Appendix. Uniformity and precursor utilisation in a horizontal GaAs channel

A.1 Problem

A horizontal channel of rectangular cross-section grows GaAs from trimethylgallium (TMGa) and arsine in a carrier gas. The substrates lie still on the floor and cover it over the full width W and the length L. The gas enters above their leading edge, z = 0, and leaves above their trailing edge, z = L. The data are:

Channel width: W = 10 cm
Channel height: H = 1 cm
Substrate length: L = 20 cm
Gas and substrate temperature: T = 900 K
Pressure: P = 10000 Pa
Total molar flow of all gases at the inlet: F = 0.003 mol/s
Inlet mole fraction of TMGa: y = 0.0003
Deposition coefficient (assumed): k = 5 cm/s
Film volume per mole of gallium (assumed): V_m = 30 cm³/mol
Required mean film thickness: d_avg = 1000 nm

The two assumed parameters make the numerical results those of a model channel and a model film.

Two figures of merit are used. The utilisation X is the fraction of the supplied gallium that ends up in the film. The half-range non-uniformity is

U = (G_max − G_min)/(2 G_avg),

where G is the local growth rate (thickness per time) and G_avg is its mean over the length L.

(a) Find the relation between U and X, and evaluate both for the data above.
(b) Find the growth rates at the two edges, the run time, and the film thickness at the two edges.
(c) The non-uniformity U must be brought down to 5 % by a change of the total flow alone, with T, P, y and k held fixed. Find the utilisation, the flow, the run time and the amount of TMGa supplied per run.
(d) A film from another run in a channel of this kind has a thickness of 1100 nm at the leading edge and 900 nm at the trailing edge. Its flow and its deposition coefficient are unknown. Find its utilisation and its non-uniformity.

A.2 Premises

1. The flow is steady plug flow: velocity and precursor concentration c are uniform over each cross-section, and precursor moves along z by convection alone.
2. Temperature and pressure are uniform, and the gas is ideal.
3. Arsine is in excess. The molar flux of gallium into the film is J = k c, first order in the precursor, with the same k at every z.
4. The substrates are the sole sink of gallium. The ceiling and the side walls take up none, and no precursor is lost by reactions in the gas.
5. The precursor is dilute, so the volumetric flow Q is taken as constant along the channel.

Premise 5 can be put in numbers. The overall reaction

Ga(CH₃)₃ + AsH₃ → GaAs + 3 CH₄

removes two gas molecules and releases three for each gallium atom deposited. The molar flow therefore grows by the fraction yX between inlet and outlet. With the utilisation found in A.4 this fraction is 1.08 × 10⁻⁴.

A.3 Derivation

Consider a slice of the channel between z and z + dz. Convection brings in Qc(z) moles of precursor per unit time and carries out Qc(z + dz). The floor of the slice has the area W dz and takes up k c W dz. In the steady state

Q dc/dz = −k W c.   (1)

The relation between non-uniformity and flow follows from this balance before it is solved. Integration of (1) from 0 to L gives

Q (c_in − c_out) = k W ∫₀ᴸ c dz = k W L c_avg,   (2)

where c_avg is the mean of c over the length L. The growth rate is G = V_m k c, proportional to c. By (1) the concentration falls along the flow, so G_max belongs to c_in and G_min to c_out. Division of (2) by Q c_avg then yields

(G_max − G_min)/G_avg = (c_in − c_out)/c_avg = k W L/Q.   (3)

The right-hand side is a pure number, the Damköhler number

Da = k W L/Q = k L/(u H),   (4)

with the gas velocity u = Q/(W H). It compares the uptake capacity of the floor, k W L, with the volumetric flow. From (3) and the definition of U,

U = Da/2.   (5)

No expansion in small Da has been made, so (5) holds for every Da under the premises of A.2.

The utilisation needs the solution of (1), which is

c(z) = c_in exp(−Da z/L),   G(z) = G_max exp(−Da z/L).   (6)

Because the substrates are the sole sink, the deposited fraction is the fraction missing from the outlet gas:

X = (c_in − c_out)/c_in = 1 − exp(−Da).   (7)

Solving (7) for Da and inserting the result in (5) gives the trade-off

U = −(1/2) ln(1 − X),   X = 1 − exp(−2U).   (8)

Three consequences follow.

First, k, W, L and Q enter X and U through Da alone. A change of any of them moves the working point along the curve (8) and leaves the curve itself in place.

Second, the slope dU/dX = 1/[2(1 − X)] increases with X. Each further gain in utilisation costs more uniformity than the previous one, and U grows without bound as X approaches 1.

Third, 1 − exp(−x) < x for x > 0, so that

X < 2U.   (9)

A limit on the non-uniformity is thus also a limit on the utilisation.

The non-uniformity stays close to the line X/2 at low utilisation and climbs away from it ever more steeply as X increases. Plotted against X are relation (8) and the lower bound X/2 that (9) sets on U; no other parameter enters either curve.

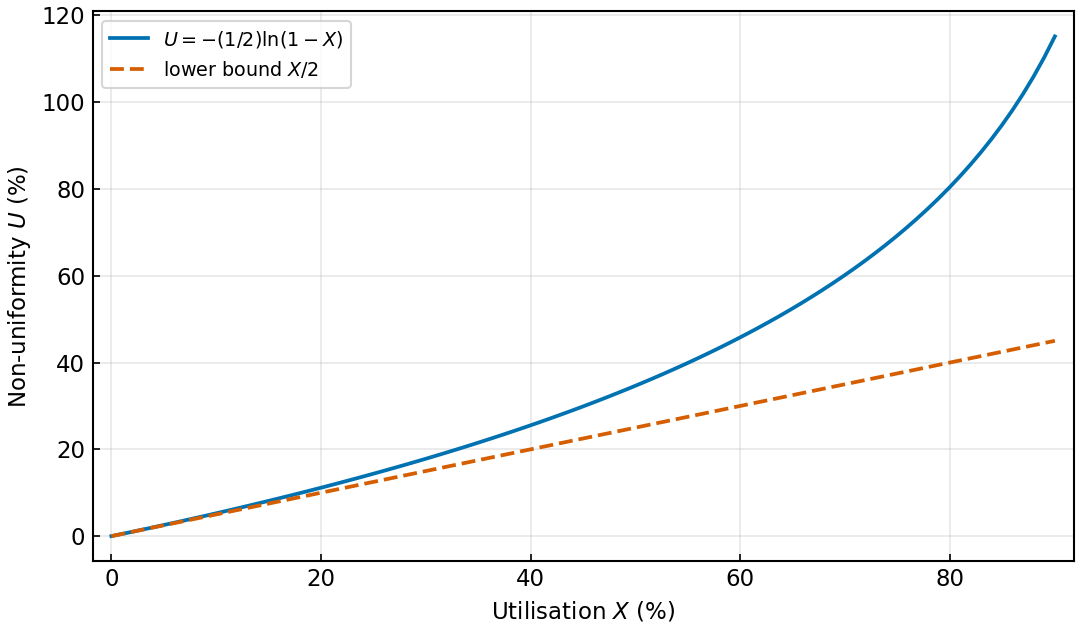

A.4 Solution of part (a)

The volumetric flow at channel conditions follows from the ideal gas law:

Q = F R T/P
= (0.003 mol/s)(8.314 J/(mol K))(900 K)/(10000 Pa)
= 0.002245 m³/s = 2245 cm³/s.

The gas velocity is

u = Q/(W H) = (2245 cm³/s)/[(10 cm)(1 cm)] = 224 cm/s.

The Damköhler number is

Da = k W L/Q
= (5 cm/s)(10 cm)(20 cm)/(2245 cm³/s)
= 0.445.

Equations (5) and (7) give

U = Da/2 = 22.3 %,
X = 1 − exp(−0.445) = 35.9 %.

The same relation, evaluated for a series of chosen utilisations, shows the course of the trade-off. The last column is the amount of TMGa supplied per amount of gallium deposited, 1/X.

X (%) | Da | U (%) | 1/X
5 | 0.0513 | 2.56 | 20
10 | 0.105 | 5.27 | 10
20 | 0.223 | 11.2 | 5
40 | 0.511 | 25.5 | 2.50
80 | 1.61 | 80.5 | 1.25

Between the last two rows the utilisation doubles, while the non-uniformity rises by a factor of 3.15.

A.5 Solution of part (b)

The inlet concentration of TMGa is

c_in = y P/(R T) = 4.01 × 10⁻¹⁰ mol/cm³.

At the leading edge the film grows at

G_max = V_m k c_in
= (30 cm³/mol)(5 cm/s)(4.01 × 10⁻¹⁰ mol/cm³)
= 6.01 × 10⁻⁸ cm/s = 0.601 nm/s.

At the trailing edge, by (6),

G_min = G_max exp(−Da) = 0.385 nm/s.

The mean of (6) over the length is

G_avg = (1/L) ∫₀ᴸ G dz = G_max [1 − exp(−Da)]/Da = 0.485 nm/s.   (10)

These three rates can be tested against the gallium balance. The film takes up gallium at the rate

G_avg W L/V_m = 3.24 × 10⁻⁷ mol/s,

and the utilised part of the supply is

X y F = 3.24 × 10⁻⁷ mol/s.

The two agree, as premise 4 requires.

The run time for the required mean thickness is

t = d_avg/G_avg = (1000 nm)/(0.485 nm/s) = 2060 s.

The thicknesses at the edges are

d_max = G_max t = 1240 nm,
d_min = G_min t = 794 nm.

Half their difference, divided by the mean thickness, is 22.3 %, the value of U from part (a).

The two edges do not deviate from the mean by equal amounts. The leading edge lies 23.9 % above it and the trailing edge 20.6 % below it. The difference is fixed by the relative standard deviation S of the growth rate over the length. From (6),

S² = ⟨G²⟩/G_avg² − 1 = (Da/2) coth(Da/2) − 1,   (11)

where ⟨G²⟩ is the mean of G² over the length. With (10), the deviations of the edges become

G_max/G_avg − 1 = U + S²,
1 − G_min/G_avg = U − S².   (12)

Since S² is positive for any profile that is not flat, the leading edge has the larger deviation. Here S = 12.8 %. The half-range U is the average of the two edge deviations, so a requirement on U is weaker than the same requirement on each edge.

A.6 Solution of part (c)

The requirement U = 5 % fixes the Damköhler number and the utilisation:

Da′ = 2U = 0.100,
X′ = 1 − exp(−Da′) = 9.52 %.

This lies below 2U = 10 %, in accordance with (9).

With T, P and k fixed, Q is proportional to F and Da to 1/F. The flow must therefore be raised to

F′ = F Da/Da′ = (0.003 mol/s)(0.445)/(0.100) = 0.0134 mol/s.

The inlet concentration is unchanged, and so is the growth rate at the leading edge. The mean rate rises, because the gas is less depleted downstream:

G_avg′ = G_max [1 − exp(−Da′)]/Da′ = 0.572 nm/s.

The run time becomes

t′ = d_avg/G_avg′ = 1750 s,

compared with 2060 s before.

The amount of gallium in the finished film is the same in both cases:

n_film = d_avg W L/V_m = 6.67 × 10⁻⁴ mol.

The amount of TMGa supplied during a run is n_film/X:

at the original flow: n = 0.00185 mol,
at the raised flow: n′ = 0.00701 mol.

The second value can be checked by direct counting of the supply, y F′ t′ = 0.00701 mol. The better uniformity is thus paid for with 3.78 times the precursor per run, although the run is shorter.

A.7 Solution of part (d)

With a steady deposition rate, film thickness is proportional to growth rate. Equations (6) and (7) then give the utilisation from the two edge thicknesses alone:

X = 1 − d_min/d_max = 1 − (900 nm)/(1100 nm) = 18.2 %.   (13)

The Damköhler number is

Da = ln(d_max/d_min) = 0.2007,

and the non-uniformity is

U = Da/2 = 10.03 %.

The mean thickness follows from (3) as

d_avg = (d_max − d_min)/Da = 996.7 nm.

This mean differs from the midpoint of the two edge thicknesses, (d_max + d_min)/2 = 1000 nm, because the profile is exponential. The distinction matters for the definition of non-uniformity. If the midpoint replaces the mean in the denominator, the result is

(d_max − d_min)/(d_max + d_min) = tanh(Da/2) = X/(2 − X),   (14)

which equals 10.00 % for this film. Relation (8) belongs to the definition with the true mean over the length, and (14) to the definition with the midpoint. The second measure stays below 1 for every utilisation below 1, whereas U has no upper bound.

A.8 Results

(a) Da = 0.445, X = 35.9 %, U = 22.3 %, with U = −(1/2) ln(1 − X).
(b) G_max = 0.601 nm/s, G_min = 0.385 nm/s, t = 2060 s; edge thicknesses 1240 nm and 794 nm.
(c) X′ = 9.52 %, F′ = 0.0134 mol/s, t′ = 1750 s, TMGa supplied per run 0.00701 mol.
(d) X = 18.2 %, U = 10.03 %.